Built-in field enhancement of dopant diffusion and its limit of two

Student: Fick's law says that boron flows down its concentration gradient with diffusivity D. Now I am told to multiply D by a factor h. Where does that factor come from?

Lecturer: From the electric field that the doping profile itself sets up. Let x be the depth below the surface, C(x) the boron concentration, and a prime the derivative with respect to x. The elementary charge q is positive. I use four premises.

(1) Every boron atom is an ionized acceptor of charge −q, and there is no other charged dopant.

(2) Electrons and holes adjust so fast that at each instant they are in equilibrium, with one flat Fermi level. They obey Boltzmann statistics, and the intrinsic concentration ni is uniform.

(3) The material is quasineutral: the net charge density is small compared with qC, so the carrier concentrations may be found from p = n + C.

(4) The ions are dilute. Their flux is linear in the concentration gradient and in the electric force, and D is the diffusivity in zero field.

Student: I object already. If the material is exactly neutral, Gauss's law gives a uniform field. How can the field then vary with depth?

Lecturer: Premise (3) says that the net charge is small compared with qC. It doesn't say that the charge is zero. We find the potential from neutrality, and then use Gauss's law to find the charge that this potential needs. I will do that check with numbers at the end.

Student: Fine. How do you get the potential?

Lecturer: Let φ be the electrostatic potential, set to zero where p = n. Define the dimensionless quantity

u = −qφ/(kT).

Premise (2) then gives

p = ni exp(u),  n = ni exp(−u).

Their product is ni². Their difference is 2 ni sinh u, so premise (3) becomes

2 ni sinh u = C.

Student: You could solve that for u and differentiate an inverse hyperbolic sine.

Lecturer: We can differentiate it as it stands. Since ni is uniform,

2 ni cosh u · u′ = C′.

The factor in front of u′ is the sum of the carriers, p + n = 2 ni cosh u. From cosh²u = 1 + sinh²u,

p + n = √(4 ni² + 4 ni² sinh²u) = √(C² + 4 ni²).

The positive root applies because p and n are positive. Hence

u′ = C′/√(C² + 4 ni²).

Student: Now the ions. You will want a mobility, and I don't see why it should be tied to D.

Lecturer: Let b be the drift velocity per unit force. An ion of charge −q has potential energy −qφ = kT u, so the force on it is −kT u′. By premise (4) the flux is

J = −D C′ − b kT C u′.

To find b, consider ions in complete equilibrium in a given potential. Being dilute, they follow the Boltzmann distribution, C proportional to exp(−u), so C′ = −C u′. In equilibrium J = 0, and therefore

0 = D C u′ − b kT C u′,

which gives b = D/(kT), the Einstein relation.

Student: But the boron in a furnace is not in equilibrium. It is diffusing.

Lecturer: In a linear flux law the coefficients D and b belong to the local state of the material. They do not depend on how large the gradient or the force is. A relation between them that is found in equilibrium therefore carries over to the diffusing profile. The flux becomes

J = −D (C′ + C u′).

Insert u′:

J = −D [1 + C/√(C² + 4 ni²)] C′.

This has the form of Fick's law, J = −h D C′, with

h = 1 + C/√(C² + 4 ni²).

Student: I don't trust the plus sign. Why can't the field hold the ions back?

Lecturer: Follow the charges. Suppose C falls with depth. Then u′ is negative, and so is the field E = −φ′ = (kT/q) u′. It points towards the surface. That field pulls the positive holes back against their own diffusion, as their equilibrium demands. The boron ion has the opposite charge, so the same field pushes it deeper, in the direction in which it already diffuses. The two contributions add.

Student: Would a donor reverse the sign?

Lecturer: No. For a donor of charge +q, neutrality reads n = p + C. Define u = +qφ/(kT) instead. Then n = ni exp(u), p = ni exp(−u), and the ion's energy is again kT u. The equations for u′ and for the ion flux J keep their form, so h is the same. The field is now E = −φ′ = −(kT/q) u′, of opposite sign, and it acts on an ion of opposite charge.

Student: Now the limit of two. Why can't heavy doping build a stronger field and push h to three or ten?

Lecturer: Look at the second term of h, which is the ratio of drift flux to diffusion flux:

C/√(C² + 4 ni²) = C/(p + n).

For C ≥ 0 and ni > 0 the root is larger than C, so the ratio is at least 0 and less than 1. Therefore

1 ≤ h < 2.

The lower bound is reached at C = 0. For the upper one, divide numerator and denominator by C:

h = 1 + 1/√(1 + 4 (ni/C)²).

As ni/C → 0 this tends to 2. The derivative

dh/dC = 4 ni²/(C² + 4 ni²)^(3/2)

is positive, so h rises steadily towards 2 without reaching it.

Student: That is algebra. What stops the field?

Lecturer: The holes do. When C is much larger than ni, neutrality makes p nearly equal to C. The field needed to hold the holes in place is (kT/q) p′/p, which is then nearly (kT/q) C′/C. Acting on the ions, that field gives a drift flux nearly equal to −D C′, a second copy of the diffusion flux. One copy from diffusion and one from drift make two.

Student: So no profile can beat two?

Lecturer: None that meets the premises. Drop the second half of premise (1) and the bound can fail. Add a uniform concentration N of immobile, ionized donors. Neutrality becomes 2 ni sinh u = C − N. Since N′ = 0, the same differentiation gives

h = 1 + C/√((C − N)² + 4 ni²).

At C = N this equals 1 + N/(2 ni), which exceeds 2 whenever N > 2 ni. The bound of two belongs to a single dopant species.

The plot below shows h against C/ni for boron alone and for boron with immobile donors at N = 4 ni. For boron alone, h climbs from 1 towards the line at 2 and stays below it. With the donors, h crosses that line, passes through a maximum and then falls back towards 2 from above.

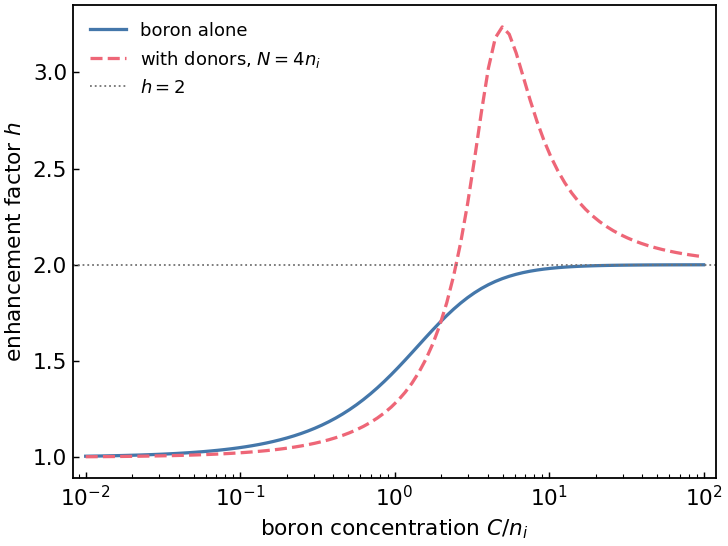

Student: Then give me a number for the single-dopant case.

Lecturer: Take a model of boron in silicon at 1100 °C, or 1373.15 K, at the depth where C = ni. The root is then √5 ni, and

h = 1 + 1/√5 = 1.447.

The value of ni has cancelled. For the fluxes I need model parameters, all of them assumed: ni = 10¹⁹ cm⁻³, D = 10⁻¹³ cm²/s, a relative permittivity εr = 12, and a profile C proportional to exp(−x/L) with L = 100 nm. Then C′ = −C/L, and

diffusion flux: D C/L = 1.00 × 10¹¹ cm⁻² s⁻¹
field: E = −(kT/q)/(√5 L) = −5290 V/cm
drift flux: −q D C E/(kT) = 4.47 × 10¹⁰ cm⁻² s⁻¹
total flux: 1.45 × 10¹¹ cm⁻² s⁻¹
effective diffusivity: h D = 1.45 × 10⁻¹³ cm²/s

Student: And the charge you promised to check?

Lecturer: For the exponential profile, E = −(kT/(qL)) C/√(C² + 4 ni²). Differentiating with C′ = −C/L gives

E′ = (kT/(qL²)) · 4 ni² C/(C² + 4 ni²)^(3/2).

Gauss's law requires the charge density εr ε0 E′, where ε0 is the vacuum permittivity. Divided by qC, it is

r = (εr ε0 kT/(q² L²)) · 4 ni²/(C² + 4 ni²)^(3/2).

At C = ni this is r = 2.8 × 10⁻⁴, less than 1/100. So the field needs a net charge that is small compared with qC, as premise (3) requires.

Student: Then at C = ni the field adds 44.7 percent to the Fick flux, and with this dopant alone it could never add a full 100 percent.

Lecturer: Yes. The added fraction is C/(p + n), and p + n exceeds C at every finite doping.